The next measurement should be a pair of desorption runs on the same oxide-coated coupon, prepared with the same initial water coverage: first a repeat at 5 K/s, with the pumping delay measured beforehand, then a run at 0.05 K/s. The run in hand gives one water peak, at 500 K for 5 K/s. That fixes a relation between the desorption energy $E$ and the prefactor $\nu$, but neither of them separately.

The case for so slow a second run rests on calculated peak temperatures $T_p$ for first-order desorption with constant $E$ and $\nu$, without readsorption or pumping delay. For each of three prefactors, $E$ was chosen to reproduce the existing peak, so the lines share their lower-left point. What matters is how far apart they are at each slower heating rate $\beta$.

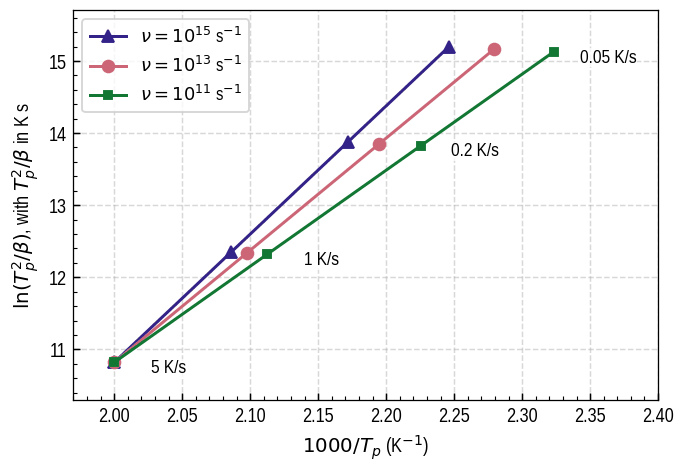

**Why 0.05 K/s**

Convert the horizontal positions of the top three markers to temperatures: about 445, 439 and 430 K from dark blue to green. Four decades in $\nu$ are spread over some 15 K, or nearly 4 K per decade. The 1 K/s markers span only about 6 K, or 1.5 K per decade. A 1 K error in the slow peak, with the 5 K/s peak held fixed, therefore costs about a quarter of a decade at 0.05 K/s, but two thirds of a decade at 1 K/s.

**What the energy gains**

The slope of each line is $E/k$, with $k$ the Boltzmann constant. For the salmon line, the rise is about 4.35 over a run of 0.28 on the axis of $1000/T_p$:

$$E \approx \frac{4.35}{0.28}\times 10^3\ \mathrm{K}\times 8.617\times10^{-5}\ \mathrm{eV/K} \approx 1.34\ \mathrm{eV}.$$

Do the same for the dark blue and green lines. The difference between your two results is the energy range left open by the present run if $\nu$ is known only to lie between their prefactors. A quarter of that difference is the energy cost of one decade; multiply it by the quarter-decade above to get the energy error per kelvin in the slow peak.

**Runs, in order**

1. **Measure the pumping time constant $\tau$, then repeat 5 K/s.** The signal lags desorption by about $\beta\tau$. For an illustrative $\tau$ of 0.5 s, that is 2.5 K at 5 K/s but only 0.025 K at 0.05 K/s. Uncorrected, the lag moves the shared lower-left point to the left and flattens the fitted line; for the salmon case it would lower the inferred $\nu$ by about half a decade. Correct this peak before fitting.

2. **Run 0.05 K/s.** Crossing 100 K takes 2000 s, and the peak desorption rate per second falls by nearly two orders of magnitude. Record a blank ramp of the same length to subtract the water background. Use the same thermocouple mounting as in step 1, since an offset common to both runs largely cancels in the slope.

3. **Run 0.2 K/s.** Its peak should fall on the straight line joining the other two. If it misses by more than the temperature error, check the lag correction and the reproducibility of the coverage before questioning constant $E$ and $\nu$.

4. **Repeat 5 K/s with a much smaller initial coverage.** First-order desorption with constant $E$ and no readsorption leaves the peak in place. An upward shift could come from recombination of hydroxyls or from repulsion between adsorbed molecules; this run alone would not separate them.

**How to decide**

Plot the corrected 0.05 K/s peak on the same axes. Its height will be close to that of the top markers whatever the prefactor, so the horizontal position carries the information. If it falls between two lines, interpolate $\nu$ and take $E$ from the slope back to the 5 K/s point. If the corrected 5 K/s peak is no longer at 500 K, fit the new points directly instead of using the drawn lines.

Report $\nu$ as a first-order prefactor only if step 4 shows no shift. Otherwise call it an effective value, and make coverage the variable of the next series.